# Stray light and the ceiling of an atomic absorption calibration

## 1. The model and its conventions

Sodium is collected from a silicon wafer into a droplet, and the droplet is analysed by atomic absorption at 589.0 nm. Two kinds of light reach the detector:

- absorbable light, with incident power $P_0$, which sodium reduces to $P_0\,10^{-A}$;
- stray light, with power $P_s=sP_0$, which sodium does not absorb.

Here $A$ is the true absorbance, with logarithms to base 10. The ratio $s$ refers to the *absorbable* incident light. In this study it is 0.1 percent.

The premises are:

1. All absorbable light has the same absorbance $A$.
2. $P_0$ and $P_s$ are the same for blank and sample.
3. The detector is linear, and its dark signal has been subtracted.
4. $A=Kn$, where $n$ is the number of sodium atoms per volume of droplet and $K$ is a constant sensitivity.

**Predict.** The instrument compares the total power of the blank with that of the sample. What absorbance does it report?

**Answer.** The blank gives $P_0+sP_0$ and the sample gives $P_0\,10^{-A}+sP_0$. The factor $P_0$ cancels in the ratio:

$$A_{\rm obs}=\log_{10}\frac{1+s}{10^{-A}+s}. $$

As $A\to\infty$ the sample power falls to $sP_0$, not to zero. The reading therefore approaches the ceiling

$$A_{\max}=\log_{10}\frac{1+s}{s}. $$

Differentiation gives the local slope of the calibration,

$$\frac{dA_{\rm obs}}{dA}=\frac{10^{-A}}{10^{-A}+s}=\frac{1}{1+s\,10^{A}}, $$

which starts at $1/(1+s)$ and falls towards zero.

A different convention states stray light as a share $f$ of the *total* incident light. Then $f=s/(1+s)$, the ceiling is $-\log_{10}f$ and the initial slope is $1-f$. Reading the same 0.1 percent as $f$ instead of $s$ would lower the ceiling by 4.34 × 10⁻⁴.

## 2. Dimensional analysis

**Predict.** The inputs are $P_0$, $P_s$, $K$ and $n$. How many independent dimensionless groups can they form?

**Answer.** Two independent dimensions occur, power and volume. Four quantities minus two dimensions leave two groups:

$$s=\frac{P_s}{P_0},\qquad A=Kn. $$

Hence $A_{\rm obs}=F(A,s)$. The wavelength does not appear in the equations; it identifies the line for which $K$ and $s$ are specified.

For a wafer of area $S$ with $N$ sodium atoms per area, complete collection into a droplet of volume $V$ gives $n=NS/V$, so

$$A=\frac{KNS}{V}. $$

The loading that corresponds to one unit of true absorbance is $N_1=V/(KS)$. The model takes an assumed sensitivity $K$ of 1.0 × 10⁻¹⁵ cm³, an assumed droplet volume of 0.1 cm³ and an assumed wafer diameter of 300 mm, with sodium collected from one face. Then $N_1$ is 1.41 × 10¹¹ cm⁻².

Dimensional analysis says that there are two controls. Diluting the droplet changes $A$ at fixed $s$; changing the optics can change $s$. The form of $F$ tells how strongly each one acts.

## 3. One curve for every stray-light level

The two terms in the denominator, $10^{-A}$ and $s$, are equal at

$$A_*=\log_{10}\frac1s. $$

**Predict.** Measure the true absorbance from $A_*$ and the reading from $A_{\max}$. Does the shape of the curve still depend on $s$?

**Answer.** Let $x=A-A_*$. Since $10^{-A}=s\,10^{-x}$,

$$A_{\rm obs}-A_{\max}=\log_{10}\frac{s}{s\,10^{-x}+s}=-\log_{10}\left(1+10^{-x}\right). $$

The ratio $s$ has dropped out. Changing it shifts the curve without changing its shape; the physical condition $A\ge0$ selects the part $x\ge-A_*$.

The same bend appears at every stray-light level, but with less stray light it comes at a larger true absorbance and leads to a higher ceiling. The curves show $A_{\rm obs}$ against $A$ for fixed $s$ of 0.01, 0.1 and 1 percent, together with the straight line $A_{\rm obs}=A$ that holds without stray light.

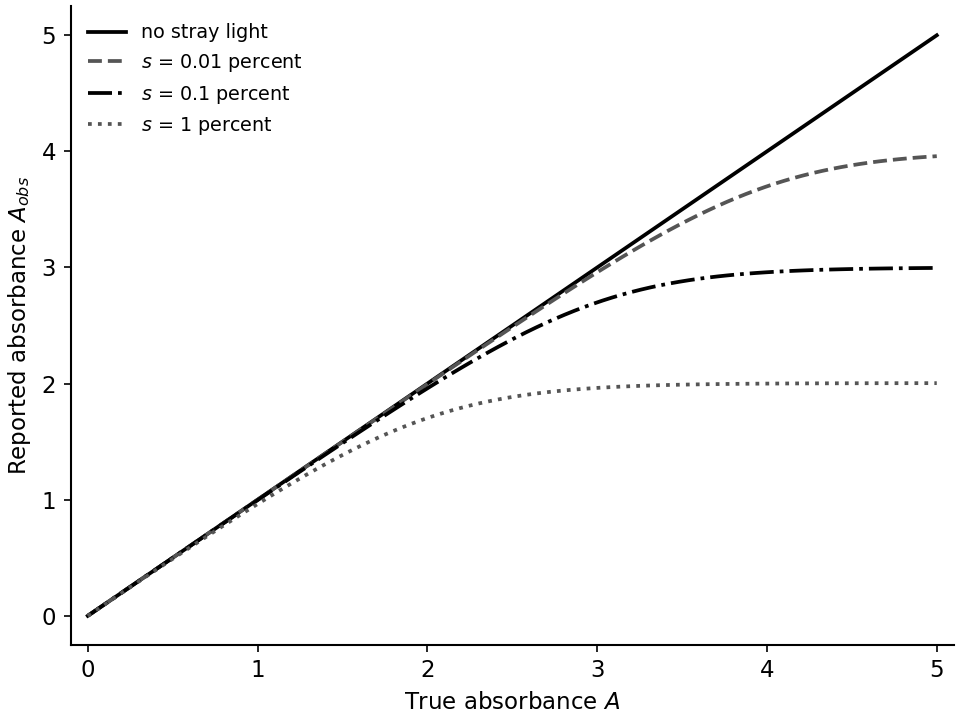

At $x=0$ the reading lies $\log_{10}2$ below the ceiling and the local slope is $1/2$. For $s<1$ this crossover lies at positive $A$. For $s=1$ it lies at $A=0$. For $s>1$ it lies at negative $A$, so the physical calibration starts beyond it.

The curve also has a symmetry. Its oblique asymptote for $x\to-\infty$ is $A_{\rm obs}=A_{\max}+x$. The distance below this line is

$$x+\log_{10}(1+10^{-x})=\log_{10}(1+10^{x}). $$

This is the distance below the ceiling at $-x$. One decade of transmission before the crossover thus costs as much against the oblique line as remains to the ceiling one decade after it.

## 4. Small and large true absorbance

### Small $A$ at fixed $s$

**Predict.** The initial slope is $1/(1+s)$. Does the next term bend the curve up or down?

**Answer.** The second derivative at $A=0$ is $-s\ln10/(1+s)^2$, so the curve bends down:

$$A_{\rm obs}=\frac{A}{1+s}-\frac{s\ln10}{2(1+s)^2}A^2-\frac{s(1-s)(\ln10)^2}{6(1+s)^3}A^3+O(A^4). $$

It is tempting to locate the end of the linear range by setting the quadratic term equal to the linear one. That gives $A=2(1+s)/(s\ln10)$, which is 869 for the present $s$. The estimate fails because the cubic term has overtaken the quadratic one long before. For $s<1$ these two are equal at

$$A=\frac{3(1+s)}{(1-s)\ln10}, $$

here 1.31. The power series orders its terms by $A$, whereas the function depends on $10^A$. The crossover must be sought in $s\,10^A$.

### Large $A$ at fixed $s$

Write the reading as $A_{\max}-\log_{10}(1+10^{-A}/s)$. For $10^{-A}<s$ the logarithm can be expanded:

$$A_{\rm obs}=A_{\max}-\frac{10^{-A}}{s\ln10}+\frac{10^{-2A}}{2s^2\ln10}-\cdots $$

The leading distance to the ceiling shrinks tenfold for each added unit of $A$. The second correction divided by the first has magnitude $10^{-A}/(2s)$, which is $1/2$ at the crossover $A=A_*$.

### Where the straight lines meet

The initial tangent reaches the ceiling at

$$A_t=(1+s)\log_{10}\frac{1+s}{s}. $$

For small $s$, $A_t-A_*\to0$. For large $s$, expanding the logarithm in $1/s$ gives

$$A_t=\frac{1}{\ln10}\left[1+\frac{1}{2s}+O(s^{-2})\right]. $$

The tangent construction therefore retains a positive crossover even when $A_*$ is negative. In the present setting $A_t$ is 3.003 and $A_*$ is 3.000.

## 5. Small and large stray light

### Small $s$ at fixed $A$

**Predict.** If $s$ is doubled while it is still small, what happens to the lost absorbance?

**Answer.** Write $A_{\rm obs}=A+\log_{10}(1+s)-\log_{10}(1+s\,10^A)$. For $s\,10^A<1$,

$$A_{\rm obs}=A-\frac{s(10^A-1)}{\ln10}+\frac{s^2(10^{2A}-1)}{2\ln10}-\cdots $$

To leading order the loss doubles. It also grows exponentially with $A$. For $A>0$ the second correction divided by the first has magnitude $s(10^A+1)/2$, so smallness of $s$ by itself is not enough: $s\,10^A$ must be small.

This explains why two limits do not commute. Taking $s\to0$ first gives $A_{\rm obs}=A$, which grows without bound as $A\to\infty$. Taking $A\to\infty$ first gives $A_{\max}$ at each positive $s$.

The ceiling itself has the expansion

$$A_{\max}=\log_{10}\frac1s+\frac{s}{\ln10}+O(s^2). $$

Reducing the present stray light tenfold raises the ceiling by 0.99961.

### Large $s$ at fixed $A$

**Predict.** When stray light dominates, does the reading follow the absorbance or the absorbed fraction?

**Answer.** Divide numerator and denominator by $s$ and expand in $1/s$:

$$A_{\rm obs}=\frac{1-10^{-A}}{s\ln10}-\frac{1-10^{-2A}}{2s^2\ln10}+O(s^{-3}). $$

The leading term is proportional to the absorbed fraction $1-10^{-A}$. Its ceiling is $1/(s\ln10)$ and its initial slope is $1/s$. For $A>0$ the second correction divided by the first has magnitude $(1+10^{-A})/(2s)$, so the scale of the crossover in $s$ is one.

## 6. Numbers for the sodium line

With $s$ equal to 0.1 percent, the ceiling is 3.0004 and the initial slope is 0.99900. The table compares the full expression with the first corrections from the two sides:

- small-$s$ form: $A-s(10^A-1)/\ln10$;
- large-$A$ form: $A_{\max}-10^{-A}/(s\ln10)$.

| True $A$ | $A_{\rm obs}$ | Local slope | Small-$s$ form | Large-$A$ form |
|---|---|---|---|---|
| 1 | 0.9961 | 0.990 | 0.9961 | −40.43 |
| 2 | 1.959 | 0.909 | 1.957 | −1.343 |
| 3 | 2.699 | 0.500 | 2.566 | 2.566 |
| 4 | 2.959 | 0.0909 | −0.3425 | 2.957 |
| 5 | 2.996 | 0.00990 | −38.43 | 2.996 |

**Predict.** Which form should be trusted at $A=1$, and which at $A=5$?

**Answer.** At $A=1$, $s\,10^A$ is small and the small-$s$ form applies. At $A=5$, $10^{-A}/s$ is small and the large-$A$ form applies. Exchanging them gives negative readings. At $A=3$ both expansion parameters equal one, and neither first correction suffices.

## 7. How far does the useful calibration extend?

Let the calibration end where its local slope has fallen by a fraction $\varepsilon$ from the initial slope, with $0<\varepsilon<1$.

**Predict.** Will the end point vary as $1/s$ or as a logarithm of $s$?

**Answer.** Set

$$\frac{1}{1+s\,10^A}=\frac{1-\varepsilon}{1+s}. $$

Solving for $A$ gives

$$A_\varepsilon=\log_{10}\frac{s+\varepsilon}{s(1-\varepsilon)}. $$

Both answers occur, in different regimes:

- For $s\ll\varepsilon$, $A_\varepsilon=\log_{10}\dfrac{\varepsilon}{s(1-\varepsilon)}+\dfrac{s}{\varepsilon\ln10}+\cdots$. The end point varies logarithmically with $s$.
- For $\varepsilon\ll s$ and $\varepsilon\ll1$, $A_\varepsilon=\dfrac{\varepsilon}{\ln10}\left(1+\dfrac1s\right)+\cdots$. The part that depends on $s$ varies as $1/s$.

The crossover between the two lies at $s\sim\varepsilon$ when $\varepsilon$ is small.

For a chosen slope loss of 5 percent, the end point is $A_\varepsilon$ = 1.73. In the wafer model this is a loading of 2.45 × 10¹¹ cm⁻².

### Dilution against better optics

The loading at the crossover is

$$N_*=\frac{V}{KS}\log_{10}\frac1s. $$

For $s<1$, doubling $N_*$ requires twice the droplet volume, or else $s$ replaced by $s^2$. Dilution acts linearly and stray-light reduction logarithmically.

Take a model wafer with 5.0 × 10¹¹ cm⁻² of sodium. Its true absorbance is 3.53, but the reading is 2.89. Setting $A=A_{\rm obs}$ would give a loading of 4.09 × 10¹¹ cm⁻².

**Predict.** The droplet is diluted to four times its volume. Is the same reading error divided by four?

**Answer.** The error falls by more, because it depends on $10^A$. The true absorbance is now 0.884, below $A_\varepsilon$, and the reading is 0.881. Multiplying the loading inferred from that reading by the dilution factor gives 4.98 × 10¹¹ cm⁻².

## 8. Correcting the reading, and the price of doing so

For $0\le A_{\rm obs}<A_{\max}$ the relation can be inverted:

$$A=-\log_{10}\left[(1+s)10^{-A_{\rm obs}}-s\right]. $$

**Predict.** If the ceiling can be corrected by algebra, why not work close to it?

**Answer.** The inverse slope multiplies a small reading error:

$$\delta A=(1+s\,10^A)\,\delta A_{\rm obs}. $$

An error in the value used for $s$ also enters. At a fixed reading,

$$\left(\frac{\partial A}{\partial s}\right)_{A_{\rm obs}}=\frac{10^A-1}{(1+s)\ln10}. $$

For a relative error of 10 percent in $s$, the linear estimate of the error in $A$ is 3.90 × 10⁻⁴ at $A=1$ and 0.0433 at $A=3$.

### The best absorbance for a fixed reading uncertainty

Suppose the uncertainty $\sigma$ of $A_{\rm obs}$ is independent of the reading, and $s$ is known. Linear propagation gives the relative uncertainty

$$\frac{\sigma_A}{A}=\sigma\,\frac{1+s\,10^A}{A}. $$

**Predict.** Where does this expression have its minimum: at small $A$, at the crossover, or between them?

**Answer.** At small $A$ the denominator makes it large; at large $A$ the exponential does. Put $a=A\ln10$. A zero derivative requires

$$s\,e^{a}(a-1)=1. $$

The left side minus one is negative at $a=0$ and has derivative $s\,a\,e^a>0$ for $a>0$. There is therefore one zero, and it is the minimum. Multiplication by $1/(es)$ gives $(a-1)e^{a-1}=1/(es)$, so

$$A_{\rm opt}=\frac{1}{\ln10}\left[1+W\left(\frac{1}{es}\right)\right], $$

where $W$ is the principal Lambert function, defined by $We^W=y$ for argument $y$.

Its limits follow from the same condition:

- For $s\to0$, taking logarithms gives $a=\ln(1/s)-\ln(a-1)$. Since $a-1$ grows as $\ln(1/s)$, $A_{\rm opt}=A_*-\log_{10}[\ln(1/s)]+o(1)$. The optimum moves below the crossover.
- For $s\to\infty$, $W(y)=y+O(y^2)$ gives $A_{\rm opt}=[1+1/(es)]/\ln10+O(s^{-2})$. The optimum tends to $1/\ln10$.

For the present stray light, $A_{\rm opt}$ is 2.35, between the end point $A_\varepsilon$ and the crossover $A_*$. With an assumed reading uncertainty $\sigma$ of 0.002, the relative uncertainty of $A$ is 0.104 percent there and 0.550 percent at $A=4$.

**Final prediction.** Stray light is reduced tenfold, and $\sigma$ stays the same. Does the optimum rise by a full unit of absorbance?

**Answer.** It rises by 0.842, less than one unit. Differentiating $\ln s+a+\ln(a-1)=0$ explains the result:

$$\frac{dA_{\rm opt}}{d\log_{10}(1/s)}=\frac{a-1}{a}<1. $$

The crossover $A_*$ moves by one full unit for each decade of $s$; the optimum follows it more slowly.